Electrons cross a model chain of identical sites (hopping 1.7 eV) between two matching leads. Each site carries a voltage probe that absorbs electrons and re-emits them without phase memory, drawing no net current. The strength of this dephasing is the broadening $\Gamma_p$.

Two lengths, both counted in sites, describe the result. The probability $T_{RL}$ of crossing without entering any probe falls as $e^{-N/L_d}$. The total transmission $T_\text{eff}$, which includes re-emitted electrons, sets the resistance $(h/2e^2)/T_\text{eff}$, and $1/T_\text{eff}$ grows as $1+N/L_b$.

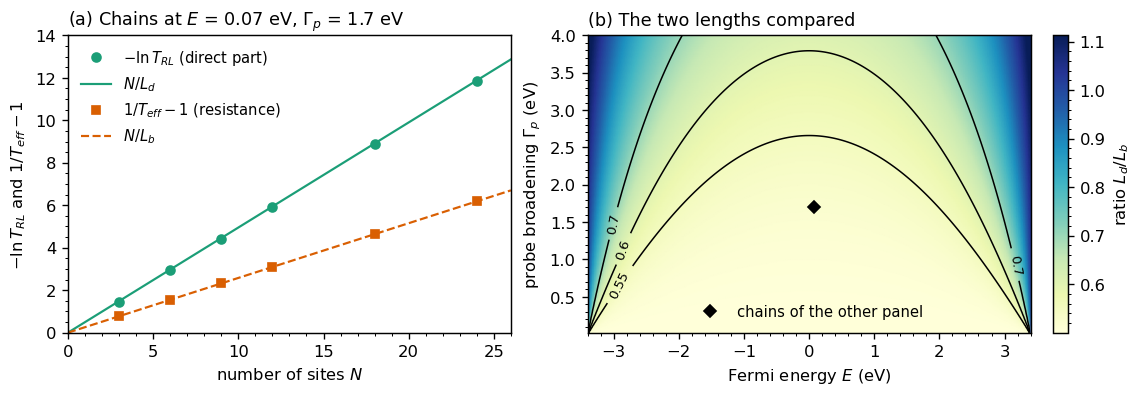

**Exercise**

1. Find $L_d$ and $L_b$ from panel (a), and their ratio.
2. As $\Gamma_p\to0$ at a fixed energy inside the band, the ratio tends to a simple fraction. Identify it and explain it by following an electron after a probe has absorbed it.
3. You can measure only resistance against length, so you obtain $L_d$ by multiplying $L_b$ by that fraction. Up to what $\Gamma_p$ does the true $L_d$ exceed your estimate by at most 10%, at $E=0$ and at $E=2.5$ eV? Why do the two limits differ?

**Solution**

**1.** Both lines start at zero, so the longest chain gives the most accurate slopes. At $N=24$ the circle lies near 11.9 and the square near 6.2:

$$L_d\approx\frac{24}{11.9}\approx2.0,\qquad L_b\approx\frac{24}{6.2}\approx3.9,\qquad \frac{L_d}{L_b}\approx\frac{6.2}{11.9}\approx0.52.$$

The colour under the diamond in panel (b) provides an independent check.

**2.** Towards the bottom of panel (b), away from the corners, the colour settles at the pale end of the scale, at $1/2$. Every absorption removes an electron from the direct part, so $1/L_d$ is the absorption probability per site. The probe then re-emits the electron forwards or backwards with equal probability. Only the backward half adds resistance:

$$\frac1{L_b}=\frac12\,\frac1{L_d}.$$

A logarithm of a probability and a slope of a resistance thus count the same events, but the resistance misses half of them.

**3.** The estimate is $0.50\,L_b$, and a 10% excess means $L_d=0.55\,L_b$. The limit is therefore the contour marked 0.55. It crosses $E=0$ at $\Gamma_p\approx2.7$ eV and $E=2.5$ eV at only about 1.2 eV.

The counting in step 2 assumes electrons that travel in a definite direction between absorptions. Towards the band edges, at $\pm2\times1.7=\pm3.4$ eV, the group velocity falls to zero and the forward and backward waves merge. A smaller broadening is then enough to blur the distinction, which is why the contours descend into the two lower corners. Resistance alone gives a good value of $L_d$ in mid-band, but near an edge the conversion factor must be read from the map.

Run time: the run behind this needed under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
